\section*{How the Cholesky truncation error responds to a change}

\subsection*{Conventions and the decomposition}

Atomic units are used, with energies in hartree and lengths in bohr. Take $N$ electrons in $M$ real orthonormal orbitals $\varphi_p$, and write $(\rho|\rho')$ for the Coulomb integral of two densities. The repulsion integrals form a symmetric matrix labelled by ordered orbital pairs $\mu=(pr)$ and $\nu=(qs)$:
\begin{equation}
V_{\mu\nu}=(pr|qs)=\iint\frac{\varphi_p(\mathbf r)\varphi_r(\mathbf r)\,\varphi_q(\mathbf r')\varphi_s(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .
\end{equation}
For a real vector $x$, $x^TVx=(\rho|\rho)$ with $\rho=\sum x_{pr}\varphi_p\varphi_r$. The Coulomb kernel has the positive Fourier transform $4\pi/k^2$, so $V$ is positive semidefinite. With spin labels $\sigma,\tau$, the interaction is
\begin{equation}
\hat H_2[V]=\frac12\sum_{prqs}V_{(pr),(qs)}\sum_{\sigma\tau}c^\dagger_{p\sigma}c^\dagger_{q\tau}c_{s\tau}c_{r\sigma}.
\end{equation}
Let $\hat E_{pr}=\sum_\sigma c^\dagger_{p\sigma}c_{r\sigma}$. For a vector $L$ that is symmetric when read as an $M\times M$ matrix, the anticommutation rules give
\begin{equation}\label{eq:square}
\hat H_2[LL^T]=\frac12\Big(\sum_{pr}L_{pr}\hat E_{pr}\Big)^2-\frac12\sum_{ps}(L^2)_{ps}\hat E_{ps}.
\end{equation}
In auxiliary-field quantum Monte Carlo each such square is linearised by one Hubbard--Stratonovich field. Writing $V=\sum_\gamma L^\gamma L^{\gamma T}+R$ and dropping the residual $R$ therefore leaves one field per vector and time step.

The modified (pivoted) Cholesky decomposition starts from $R=V$ and a threshold $\delta>0$. It picks the pair $\mu$ with the largest diagonal element, the pivot, and stops if $R_{\mu\mu}\le\delta$. Otherwise it forms
\begin{equation}\label{eq:step}
L_\nu=\frac{R_{\nu\mu}}{\sqrt{R_{\mu\mu}}},\qquad R'=R-LL^T,
\end{equation}
and repeats with $R'$. The pivot row of $R'$ is zero and stays zero. Rows $(pr)$ and $(rp)$ are equal, so each $L$ is symmetric and there are at most $M(M+1)/2$ steps.

\paragraph{Predict.} The stopping test inspects the diagonal. Can an off-diagonal element of the final residual exceed $\delta$ in magnitude?

\paragraph{Answer.} No. With $e_\mu$ the unit vector of the pivot, expanding the right-hand side shows that
\begin{equation}
x^TR'x=y^TRy,\qquad y=x-e_\mu\,\frac{e_\mu^TRx}{R_{\mu\mu}} .
\end{equation}
By induction every residual is positive semidefinite. Its $2\times2$ principal minors are then nonnegative, and at termination
\begin{equation}\label{eq:element}
|R_{\mu\nu}|\le\sqrt{R_{\mu\mu}R_{\nu\nu}}\le\delta .
\end{equation}
Step \eqref{eq:step} is a Gram--Schmidt step in the Coulomb scalar product: $R$ holds the Coulomb integrals of what remains of the pair densities once the pivot densities are projected out.

\subsection*{From integrals to energies}

For a normalised state $\Psi$, define in the orbitals used for the decomposition
\begin{equation}
\Gamma_{prqs}=\sum_{\sigma\tau}\langle\Psi|c^\dagger_{p\sigma}c^\dagger_{q\tau}c_{s\tau}c_{r\sigma}|\Psi\rangle .
\end{equation}
The truncated Hamiltonian is $\tilde H=\hat H-\hat H_2[R]$. Its error is $\Delta E=\langle\hat H\rangle-\langle\tilde H\rangle=\frac12\sum R_{\mu\nu}\Gamma_{\mu\nu}$, so a positive $\Delta E$ means that truncation lowers the energy. With $\|\Gamma\|_1=\sum|\Gamma_{prqs}|$, Eq.~\eqref{eq:element} gives
\begin{equation}\label{eq:bound}
|\Delta E|\le\frac12\sum_{\mu\nu}\sqrt{R_{\mu\mu}R_{\nu\nu}}\,|\Gamma_{\mu\nu}|\le\frac\delta2\,\|\Gamma\|_1 .
\end{equation}

\paragraph{Predict.} This compares two operators in one state. What can be said about their lowest eigenvalues $E_0$ and $\tilde E_0$, whose eigenstates $\Psi_0$ and $\tilde\Psi_0$ may differ?

\paragraph{Answer.} At fixed $N$, use each ground state as a trial state for the other operator. The variational principle gives
\begin{equation}
\Delta E[\Psi_0]\le E_0-\tilde E_0\le\Delta E[\tilde\Psi_0].
\end{equation}
Thus Eq.~\eqref{eq:bound} holds for $E_0-\tilde E_0$ with the larger of the two norms. Both norms can be capped. The element $\Gamma_{prqs}$ is a spin sum of scalar products of $c_{q\tau}c_{p\sigma}\Psi$ with $c_{s\tau}c_{r\sigma}\Psi$, so the Cauchy--Schwarz inequality gives $|\Gamma_{prqs}|\le\sqrt{\Gamma_{ppqq}\Gamma_{rrss}}$. Since $\sum_{pq}\Gamma_{ppqq}=N(N-1)$, a second use of that inequality yields
\begin{equation}\label{eq:cap}
\|\Gamma\|_1\le M^2N(N-1),\qquad |E_0-\tilde E_0|\le\frac\delta2\,M^2N(N-1).
\end{equation}
For a determinant with real projectors $P^\sigma$ on the occupied orbitals of each spin, Wick's theorem gives instead the explicit form
\begin{equation}\label{eq:wick}
\Gamma_{prqs}=D_{pr}D_{qs}-\sum_\sigma P^\sigma_{ps}P^\sigma_{qr},\qquad D=P^\uparrow+P^\downarrow .
\end{equation}

\subsection*{Change 1: a larger basis for N$_2$}

N$_2$ has 14 electrons. The cc-pVTZ basis, with $4s3p2d1f$ spherical functions per atom, supplies 60 orbitals and hence at most 1830 vectors. The orbitals are orthonormalised before the decomposition, and the threshold is 1 × 10⁻⁶ hartree. Consider two guarantees: Eq.~\eqref{eq:bound} for a closed-shell determinant whose $n=N/2$ occupied orbitals are among the $\varphi_p$, and Eq.~\eqref{eq:cap} for the ground-state energy.

\paragraph{Predict.} Change to cc-pVQZ, with $5s4p3d2f1g$ per atom and 110 orbitals, at the same $\delta$. How does each guarantee respond?

\paragraph{Reasoning.} Empty orbitals add no nonzero element to the determinant's $\Gamma$, so its bound should stay fixed. The cap allows $\Gamma$ to spread over all orbitals and grows as $M^2$.

\paragraph{Calculation.} In Eq.~\eqref{eq:wick}, the $n$ elements with four equal occupied indices are $2$. The $n(n-1)$ elements with $p=r\ne q=s$ are $4$, and the $n(n-1)$ with $p=s\ne q=r$ are $-2$. Hence
\begin{equation}
\|\Gamma\|_1=6n^2-4n,
\end{equation}
which is 266 here. The determinant's error is at most 1.33 × 10⁻⁴ hartree in either basis. The ground-state bound rises from 0.328 to 1.10 hartree, a factor of 3.36. To guarantee 0.001 hartree through Eq.~\eqref{eq:cap}, the threshold must go from 3.05 × 10⁻⁹ to 9.08 × 10⁻¹⁰ hartree.

\subsection*{A model whose residual can be written down}

The sign and actual size of $\Delta E$ require $R$ itself. Take a model diatomic with one normalised $s$ Gaussian $\chi_i\propto e^{-\zeta|\mathbf r-\mathbf r_i|^2}$ on each of two centres. The assumed exponent $\zeta$ is 0.5 bohr$^{-2}$ and the assumed separation $d$ is 2 bohr. All remaining numbers belong to this model, not to nitrogen. With the overlap $S=e^{-\zeta d^2/2}$, two orthonormal bases are
\begin{equation}
g,u=\frac{\chi_1\pm\chi_2}{\sqrt{2(1\pm S)}},\qquad a,b=\frac{g\pm u}{\sqrt2}.
\end{equation}
Put $\rho_i=\chi_i^2$. The product $\chi_1\chi_2$ equals $S\rho_m$, where $\rho_m$ is the same unit-charge Gaussian placed at the midpoint. Two such densities a distance $t$ apart have the Coulomb integral $f(t)=\operatorname{erf}(\sqrt\zeta\,t)/t$. Write $f_0=2\sqrt{\zeta/\pi}$, $f_m=f(d/2)$ and $f_d=f(d)$. Multiplying out the orbitals gives
\begin{equation}
w\equiv\frac{a^2+b^2}{2}=\frac{(\rho_1+\rho_2)/2-S^2\rho_m}{1-S^2},\quad
ab=S(\rho_m-w),\quad
gu=\frac{\rho_1-\rho_2}{2\sqrt{1-S^2}},
\end{equation}
with $a^2,b^2=w\pm gu$ and $g^2,u^2=w\pm ab$. The density $gu$ is odd under exchange of the centres, so it is Coulomb-orthogonal to the even densities $w$ and $ab$. The other integrals are
\begin{align}
W&=(w|w)=\frac{(f_0+f_d)/2-2S^2f_m+S^4f_0}{(1-S^2)^2},\\
B&=(\rho_m|w)=\frac{f_m-S^2f_0}{1-S^2},\qquad Y=(gu|gu)=\frac{f_0-f_d}{2(1-S^2)},\\
X&=(w|ab)=S(B-W),\qquad K=(ab|ab)=S^2(f_0-2B+W).
\end{align}

As the reference case, decompose in the basis $a,b$ with a threshold of 0.1 hartree. The first pivot is $(aa)$, chosen from a tie with $(bb)$, with diagonal $U=W+Y$ of 0.811 hartree. The second is $(bb)$, with diagonal $U-(W-Y)^2/U$ of 0.572 hartree. These two steps project out $w$ and $gu$. Four equal elements survive, those whose row and column are $(ab)$ or $(ba)$:
\begin{equation}\label{eq:kappa}
\kappa=K-\frac{X^2}{W}=S^2\Big(f_0-\frac{B^2}{W}\Big).
\end{equation}
This is 0.0123 hartree, below the threshold, so the decomposition stops with two vectors. The reference state is $|g\bar g\rangle$, where a bar marks spin down.

\subsection*{Change 2: a lower threshold}

\paragraph{Predict.} Lower $\delta$ from 0.1 to 0.02 hartree, and then to 0.01 hartree. Does the error fall in proportion?

\paragraph{Reasoning.} The bound is proportional to $\delta$, but $R$ stays fixed until $\delta$ drops below the next pivot value. For $|g\bar g\rangle$, Eq.~\eqref{eq:wick} gives $\Gamma_{\mu\nu}=2x_\mu x_\nu$ with $x_\mu=1/2$ for all four pairs. Then $\Delta E=x^TRx\ge0$, and each new vector lowers it by $(x^TL)^2$. Expect a descending staircase.

\paragraph{Calculation.} All 16 elements of $\Gamma$ equal $1/2$, so $\|\Gamma\|_1=8$, which attains the cap on the norm in Eq.~\eqref{eq:cap}. The bound $4\delta$ takes the values 0.40, 0.080 and 0.040 hartree. At the first two thresholds the error is the same, $\Delta E=\frac12\cdot4\cdot\frac12\kappa=\kappa$. The third threshold lies below $\kappa$, so a third vector is taken and the error drops to zero.

The actual error of $|g\bar g\rangle$ is compared with its bound $4\delta$ in the plot, for the basis $a,b$ at $\zeta$ = 0.5 bohr$^{-2}$ and $d$ = 2 bohr and for thresholds above $\kappa$, where the error is nonzero. As $\delta$ is lowered the bound falls steadily, while the error drops only at the pivot values 0.811 and 0.572 hartree and then stays at $\kappa$. Along this two-vector plateau the bound goes from 185 times the error at the right end to 4 times the error at the left.

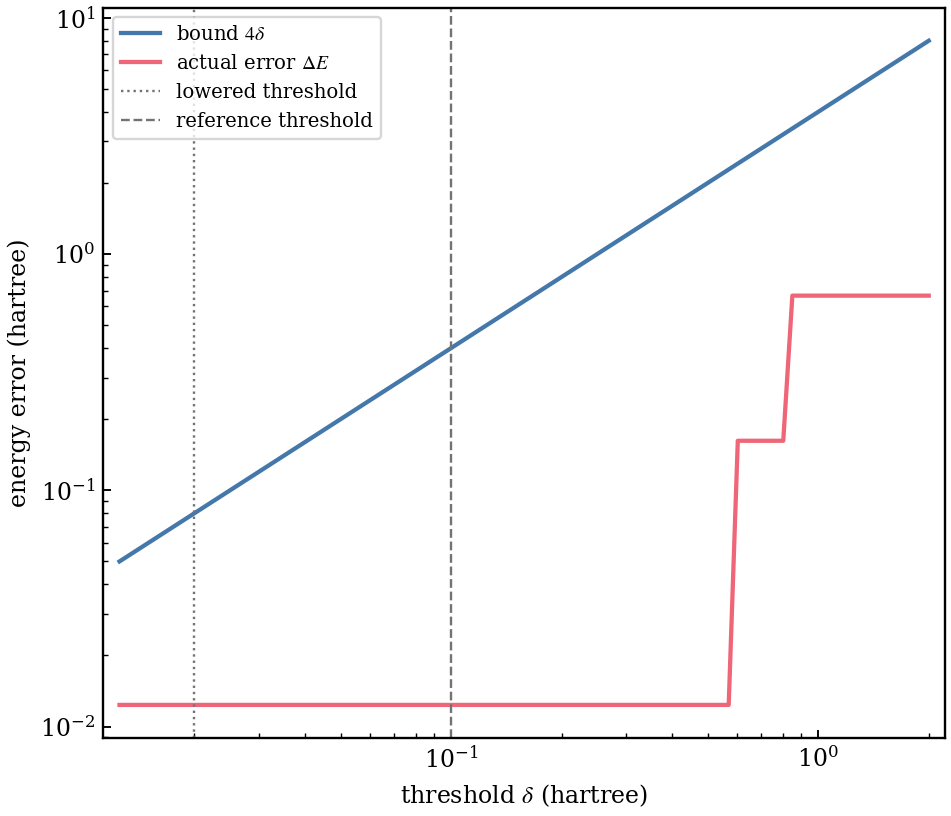

\subsection*{Change 3: another occupation}

\paragraph{Predict.} Return to the reference threshold. Replace $|g\bar g\rangle$ by the triplet $|gu\rangle$, or by the filled state $|g\bar gu\bar u\rangle$. Does a positive semidefinite $R$ keep $\Delta E$ positive?

\paragraph{Reasoning.} The first term of Eq.~\eqref{eq:wick} is the Hartree term, and it meets this residual through $D_{ab}$. When $g$ and $u$ are equally occupied, $D_{ab}=0$. The exchange term, with its minus sign, remains. Expect a negative error of order $\kappa$, doubled when both spins are filled.

\paragraph{Calculation.} The residual is $R=\ell\ell^T$ with $\ell_{ab}=\ell_{ba}=\sqrt\kappa$ and $\ell_{aa}=\ell_{bb}=0$. As a $2\times2$ matrix, $\ell$ squares to $\kappa$ times the identity. Also $\hat E_{ab}+\hat E_{ba}=\hat N_g-\hat N_u$, the difference of the occupation numbers. Equation~\eqref{eq:square} becomes
\begin{equation}\label{eq:operator}
\hat H_2[R]=\frac\kappa2\Big[(\hat N_g-\hat N_u)^2-\hat N\Big].
\end{equation}
The results, with the last two columns in hartree, are:
\begin{center}
\begin{tabular}{lcccc}
State & $\|\Gamma\|_1$ & $\Delta E/\kappa$ & $\Delta E$ & $\delta\|\Gamma\|_1/2$\\
\hline
$|g\bar g\rangle$ & 8 & $+1$ & 0.0123 & 0.40\\
$|gu\rangle$ & 4 & $-1$ & −0.0123 & 0.20\\
$|g\bar gu\bar u\rangle$ & 16 & $-2$ & −0.0247 & 0.80
\end{tabular}
\end{center}
Truncation lowers the first energy and raises the other two. The errors therefore add in the difference $E(|gu\rangle)-E(|g\bar g\rangle)$, which is too high by $2\kappa$, or 0.0247 hartree. In each state the nonzero terms $R_{\mu\nu}\Gamma_{\mu\nu}$ share one sign and $|R_{\mu\nu}|=\sqrt{R_{\mu\mu}R_{\nu\nu}}$, so the first inequality of Eq.~\eqref{eq:bound} is an equality.

\subsection*{Change 4: a longer bond}

\paragraph{Predict.} Increase $d$ from 2 to an assumed 3 bohr, keeping $\zeta$ and the reference threshold. What happens to the errors and to their bounds?

\paragraph{Reasoning.} In the basis $a,b$, the matrices $\Gamma$ of the three states do not depend on $d$, so the bounds $\delta\|\Gamma\|_1/2$ stay fixed. In Eq.~\eqref{eq:kappa}, the factor $S^2=e^{-\zeta d^2}$ is multiplied by 0.0821. The bracket is the squared Coulomb norm of the part of $\rho_m$ that $w$ cannot represent. It is at most $f_0$, and it tends to $f_0$ at large $d$, where $B\to0$ and $W\to f_0/2$. Expect the bracket to grow as the centres move away from the midpoint, and the errors to shrink by less than $S^2$ does.

\paragraph{Calculation.} The pivots are again $(aa)$ and $(bb)$. The bracket grows from 0.0912 to 0.212 hartree, and $\kappa$ falls from 0.0123 to 0.00236 hartree. By Eq.~\eqref{eq:operator}, all three errors keep their signs and are multiplied by 0.191.

\subsection*{Change 5: rotated orbitals}

\paragraph{Predict.} Return to the reference separation and threshold, but decompose in the basis $g,u$. The untruncated energies are invariant under this rotation. Are the errors?

\paragraph{Reasoning.} The rotation changes the pair densities offered as pivots. If $(gg)$ becomes a pivot, its row vanishes, and so does the error of $|g\bar g\rangle$. Since $u^2=g^2-2ab$, the part of $u^2$ that $g^2$ misses is twice the part of $ab$ that it misses. Expect a residual near $4\kappa$ on $(uu)$, giving a positive error when $u$ is doubly occupied.

\paragraph{Calculation.} The diagonal elements $(gg|gg)=W+2X+K$, $(uu|uu)=W-2X+K$ and $Y$ are 0.667, 0.609 and 0.185 hartree, so $(gg)$ is the first pivot. With $(gg|uu)=W-K$, the diagonal left on $(uu)$ is
\begin{equation}
\kappa'=W-2X+K-\frac{(W-K)^2}{W+2X+K}=\frac{4W\kappa}{W+2X+K}.
\end{equation}
This is 0.0463 hartree, or 3.75 times $\kappa$. The second pivot is $(gu)$, which by symmetry leaves $\kappa'$ unchanged. Since $\kappa'<\delta$, the decomposition again stops with two vectors, and
\begin{equation}
\hat H_2[R]=\kappa'\,\hat n_{u\uparrow}\hat n_{u\downarrow},
\end{equation}
where $\hat n_{u\sigma}=c^\dagger_{u\sigma}c_{u\sigma}$. The errors of $|g\bar g\rangle$ and $|gu\rangle$ vanish. That of the filled state changes from −0.0247 to 0.0463 hartree. For this state $P^\sigma$ is the identity in both bases, so its bound remains 0.80 hartree. At the same threshold, the same number of auxiliary fields and the same bound, the rotation has reversed the sign of its error and multiplied the magnitude by 1.87.